## Removal by periodic renewal of an anodic film on tantalum

A pad asperity strikes a given site of a tantalum surface once every interval $\tau$, so the contact frequency is $f=1/\tau$. Between contacts the metal oxidises under a compact anodic film. The removal rate $RR$ is the thickness of metal lost per unit time, averaged over many intervals. It counts metal, not oxide.

### Premises

1. Each contact takes no time, strips all the oxide from the site and removes no unoxidised metal.
2. After each contact the anodic current density follows the same law, with $t$ counted from that contact:
$$i(t)=A\,t^{-m},\qquad 0<m<1,\qquad 0<t\le\tau .$$
3. All of this current oxidises tantalum to Ta$_2$O$_5$, and no oxide dissolves between contacts. The reaction is
$$2\,\mathrm{Ta}+5\,\mathrm{H_2O}\rightarrow \mathrm{Ta_2O_5}+10\,\mathrm{H^+}+10\,\mathrm{e^-},$$
so each metal atom gives up $n=5$ electrons.

With molar mass $M$, mass density $\rho$ and Faraday constant $F$, a charge $q$ per unit area consumes a metal thickness
$$h=\frac{M\,q}{nF\rho}.$$

The unit of $A$ depends on $m$. It is convenient to write $A=i_0t_0^{\,m}$, where $i_0$ is the current density at a reference time $t_0$. Then $i(t)=i_0(t/t_0)^{-m}$.

The numerical model has a contact interval of 0.5 s and an atomic mass of 180.95 amu. Its assumed parameters are the oxidation to Ta$_2$O$_5$ with $n$ = 5, a metal density of 17 g/cm³, an exponent $m$ = 0.6, and a current density of 40 mA/cm² at $t_0$ = 10 ms. The rates below are therefore those of the model.

### A wrong attempt

**The following argument is wrong, and so is its answer.**

> The surface is in a periodic state: every interval repeats the one before. The current at the end of the interval therefore characterises the cycle. At that moment the film has reached the condition in which the next asperity finds it, and its current density is
> $$i(\tau)=A\,\tau^{-m}.$$
> Faraday's law turns this current density into a removal rate:
> $$RR_{\text{wrong}}=\frac{M}{nF\rho}\,i(\tau)=\frac{M A\,\tau^{-m}}{nF\rho}.$$
> In the model $i(\tau)$ is 3.83 mA/cm², which gives a removal rate of 0.844 nm/s. The rate grows as $f^{m}$.

### The symptom

The dimensions of this answer are right, and so is its dependence on frequency. Neither check exposes the mistake. A balance of metal over one interval does.

According to the wrong rate, each contact carries away a metal thickness $RR_{\text{wrong}}\,\tau$, which is 0.422 nm in the model. Compare this with a lower bound on the metal oxidised in the same interval. The current density falls throughout the interval. During the first half it is therefore at least $i(\tau/2)=2^{m}i(\tau)$, and during the second half at least $i(\tau)$. The charge per unit area obeys
$$q\;\ge\;\frac{\tau}{2}\,i(\tau/2)+\frac{\tau}{2}\,i(\tau)=\frac{1+2^{m}}{2}\,i(\tau)\,\tau .$$
Since $2^m>1$, this bound exceeds $i(\tau)\,\tau$. In the model it corresponds to 0.531 nm of oxidised metal.

The wrong answer thus removes less metal than has been oxidised. Some oxide would be left after every contact, contrary to the premise that each contact bares the metal. The contradiction appears before the charge has been calculated exactly.

### The faulty line

The fault lies in the step
$$RR=\frac{M}{nF\rho}\,i(\tau).$$
Faraday's law does relate a current density to a rate of oxidation at the same instant. At time $\tau$ the expression is the instantaneous oxidation rate, and it is the lowest rate in the interval. The removal rate sought is an average over the interval. Periodicity makes successive intervals alike; it does not make the current constant within one of them.

The same fault shows in the charge that the step implies. If the charge passed up to time $t$ were $q_{\text{wrong}}(t)=i(t)\,t=A\,t^{1-m}$, the current density would have to be
$$\frac{dq_{\text{wrong}}}{dt}=(1-m)\,A\,t^{-m}=(1-m)\,i(t).$$
This disagrees with the current density from which the charge was formed. The charge $q_{\text{wrong}}$ lacks the factor $1/(1-m)$.

### The mended derivation

**Charge in one interval.** The charge per unit area is the integral of the current density. The integrand diverges at $t=0$, so start from a small positive time $\varepsilon$:
$$\int_{\varepsilon}^{\tau}A\,t^{-m}\,dt=\frac{A}{1-m}\left(\tau^{1-m}-\varepsilon^{1-m}\right).$$
Because $1-m>0$, the term in $\varepsilon$ vanishes as $\varepsilon\to0$. Hence
$$q(\tau)=\frac{A\,\tau^{1-m}}{1-m}.$$
Its derivative with respect to $\tau$ is $A\,\tau^{-m}=i(\tau)$, as charge conservation requires.

**Metal removed by one contact.** All the oxide formed during the interval leaves at the next contact. The corresponding metal thickness is
$$h=\frac{M}{nF\rho}\,\frac{A\,\tau^{1-m}}{1-m}.$$

**Mean removal rate.** One such thickness is lost per interval, so $RR=h/\tau$:
$$\boxed{RR=\frac{M A\,\tau^{-m}}{nF\rho\,(1-m)}=\frac{M A\,f^{m}}{nF\rho\,(1-m)}}$$

The mean current density behind this rate is
$$\bar i=\frac{1}{\tau}\int_0^{\tau}i(t)\,dt=\frac{i(\tau)}{1-m}.$$
It also has a spatial meaning. Suppose that many sites share the interval $\tau$ but are struck at different moments, with the times since their last contact spread uniformly between 0 and $\tau$. The current density averaged over these sites at one instant is the same integral, $\bar i$. The wrong attempt gives every site the current density of a site about to be struck.

**Frequency dependence.** Doubling $f$ multiplies the removal rate by $2^{m}$, here 1.52. It multiplies the metal thickness removed per contact by $2^{m-1}$, here 0.758. Each contact removes less, but there are twice as many contacts per unit time. For the model, halving the interval raises the rate from 2.11 to 3.20 nm/s.

### The size of the error

Dividing the wrong rate by the right one cancels $M$, $A$, $n$, $\rho$ and $\tau$:
$$\frac{RR_{\text{wrong}}}{RR}=1-m,\qquad \frac{RR-RR_{\text{wrong}}}{RR}=m .$$
The relative shortfall equals the decay exponent. For the tantalum model the two calculations compare as follows.

| Quantity | Current at $\tau$ (wrong) | Average over the interval |
|---|---:|---:|
| Current density used, mA/cm² | 3.83 | 9.56 |
| Metal removed per contact, nm | 0.422 | 1.06 |
| Removal rate, nm/s | 0.844 | 2.11 |

The wrong rate is low by 60 percent. The correct rate is larger by a factor of 2.5.

The fraction of the charge passed by time $t$ is $(t/\tau)^{1-m}$, so half has passed at
$$t_{1/2}=\tau\,2^{-1/(1-m)}.$$
In the model this is 88.4 ms after contact, in an interval of 500 ms.

The slip also affects a fit. Suppose that $m$ is known and $A$ is inferred from a removal rate. The wrong formula returns
$$A_{\text{wrong}}=\frac{nF\rho\,\tau^{m}RR}{M}=\frac{A}{1-m},$$
which is too large by the factor that was left out. Refitting $A$ then reproduces the removal rate at every $\tau$, because both formulas contain the same power of $\tau$. The fit to removal rates therefore does not reveal the mistake; comparing $A_{\text{wrong}}$ with the $A$ of the current transient does.

### A finite current at early times

The power law makes the current density unbounded at the instant of contact. To find how much the result owes to this, replace the law before a time $t_c<\tau$ by the constant $i(t_c)$ and keep it unchanged afterwards. The charge becomes
$$q_c=A\,t_c^{1-m}+\frac{A}{1-m}\left(\tau^{1-m}-t_c^{1-m}\right)
=\frac{A\,\tau^{1-m}}{1-m}\left[1-m\left(\frac{t_c}{\tau}\right)^{1-m}\right].$$
The bracket is the factor by which the cap lowers the removal rate. With an assumed $t_c$ of 0.1 ms, the current density is capped at 634 mA/cm² and the rate falls by 2.0 percent.

For any $t_c<\tau$ the fractional reduction is smaller than $m$, the fractional error of the slip. With this cap the mean current density therefore still exceeds $i(\tau)$.

The cap also changes the frequency dependence. With $u=(f t_c)^{1-m}$, the capped rate is proportional to $f^{m}(1-mu)$, and its local exponent is
$$\frac{d\ln RR_c}{d\ln f}=\frac{m(1-u)}{1-mu}.$$
This lies below $m$ for $0<u<1$ and tends to $m$ as $f t_c\to0$. At the model's contact interval it is 0.592, compared with 0.6 for the uncapped law. The boxed result thus belongs to complete renewal followed by a power law that holds from the instant of contact, and it is the limit of the capped result when $t_c/\tau\to0$.

Up to what contact frequency does the boxed rate remain a good approximation when the early current is capped? The plot shows the removal rates against $f$, with $m$ = 0.6, $i_0$ = 40 mA/cm², $t_0$ = 10 ms and $t_c$ = 0.1 ms held fixed; the vertical line marks the model's contact frequency. There the capped rate lies close to the boxed one, but with rising $f$ it falls increasingly below it and meets the wrong rate at $f=1/t_c$, where the capped current is constant throughout the interval.

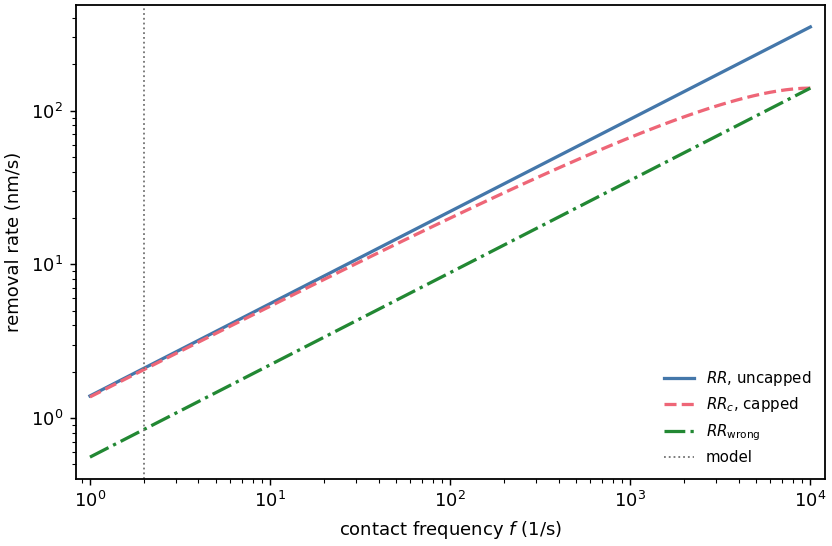

